# Same error curve, opposite errors: reading lifetime from 2C/G

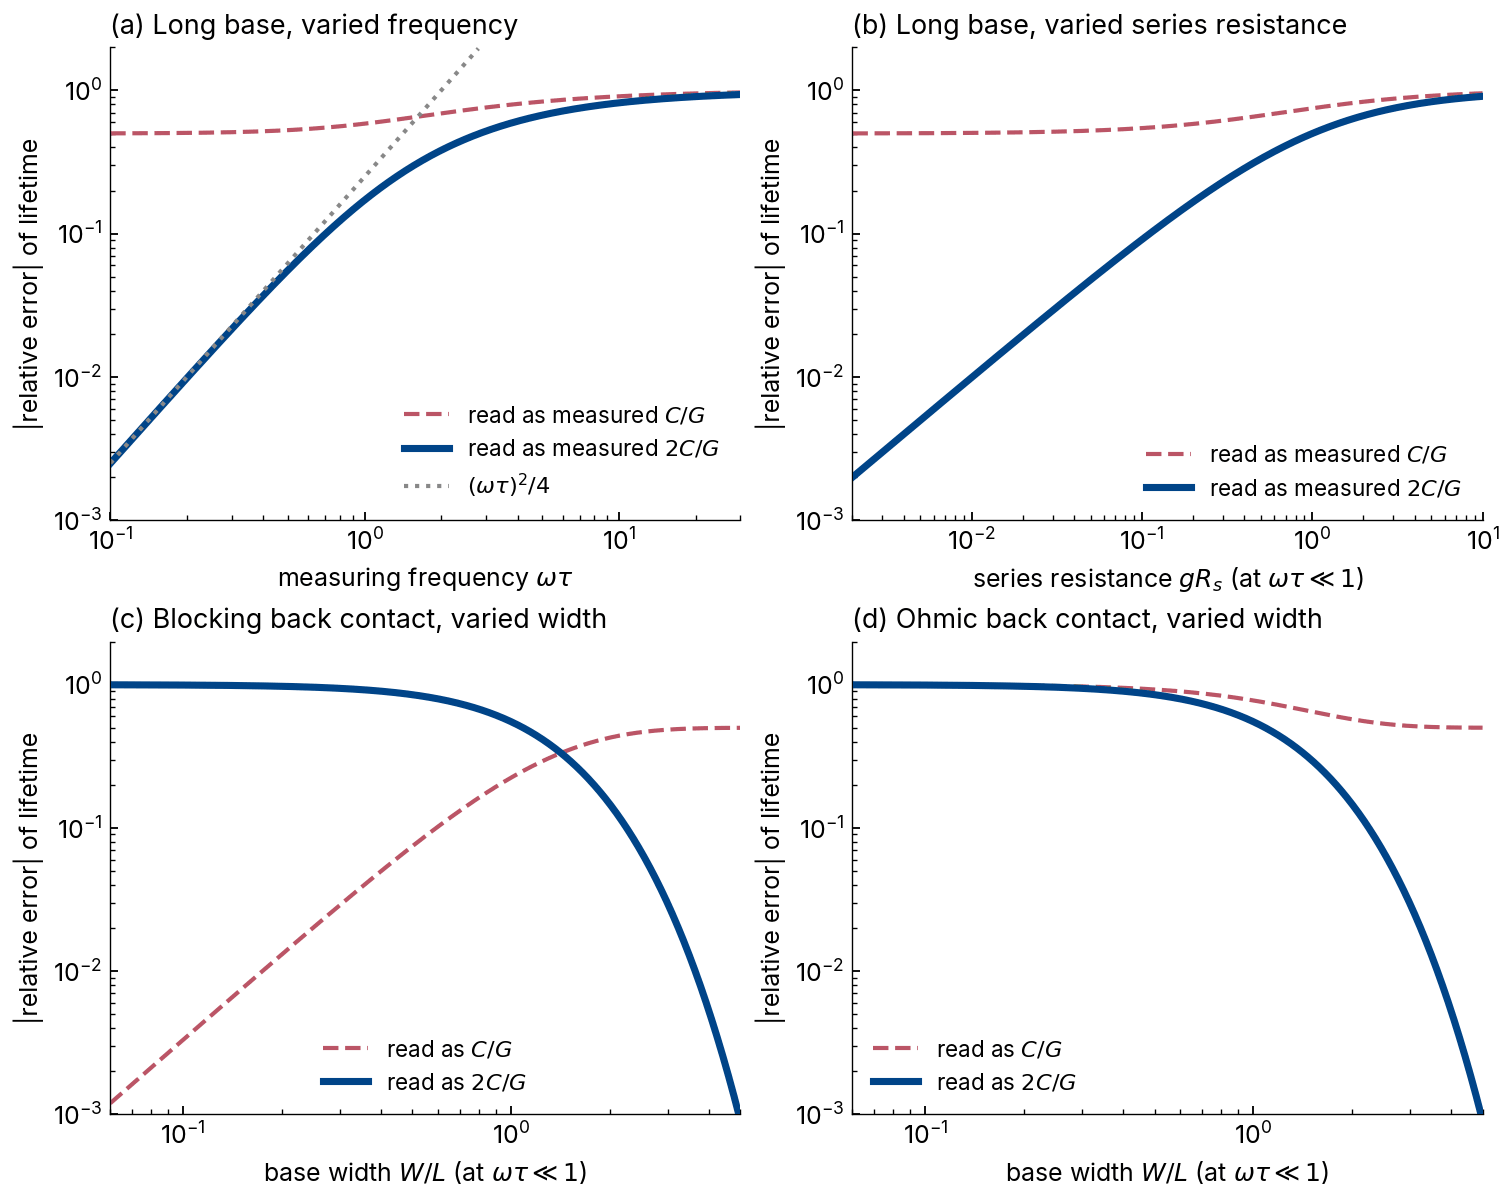

The blue curves in (c) and (d) do coincide, but that doesn't make the $2C/G$ reading independent of the back contact. The axis shows the *absolute* error, and the two contacts push the reading in opposite directions.

You can recover the signs from the dashed curves. Here $C$ is the diffusion capacitance, $G$ the conductance, $\tau$ the hole lifetime and $L$ the diffusion length. At $W/L=1$ in (c), the dashed error is about 0.22, so $C/G$ is either $0.78\tau$ or $1.22\tau$. Doubling gives $1.56\tau$ or $2.44\tau$, with errors of 0.56 or 1.44. Check the blue curve at that width: only the first fits. With a blocking contact, $2C/G$ reads high. The same test in (d) shows that it reads low.

The reason lies in what happens to the stored holes:

- **Thin base, blocking contact:** nearly all stored holes can return to the junction, and $G$ supplies only recombination. So $C/G\to\tau$, and the factor 2 overcorrects.
- **Thin base, ohmic contact:** most injected holes leave through the back. Then $C/G\to W^2/3D$, where $D$ is the diffusivity. This is a transit time, and it contains no lifetime at all.
- **Long base:** the back contact loses its influence, half the stored charge is recoverable, and $2C/G\to\tau$.

To choose a working width, follow blue down to your permitted error in (c) or (d). Then use (a) to set the frequency: at the low end, halving $\omega$ cuts the long-base error by four.

The coincidence you noticed is useful, too. Because the errors are equal and opposite, the average of $2C/G$ from two diodes that differ only in their back contact is $\tau$ at *any* width, even where each reading alone is poor.

That holds for the model plotted here: a p⁺n diode with a field-free base, low injection, ideal contacts and $\omega\tau\ll1$. On real data, subtract the depletion capacitance and correct for series resistance first.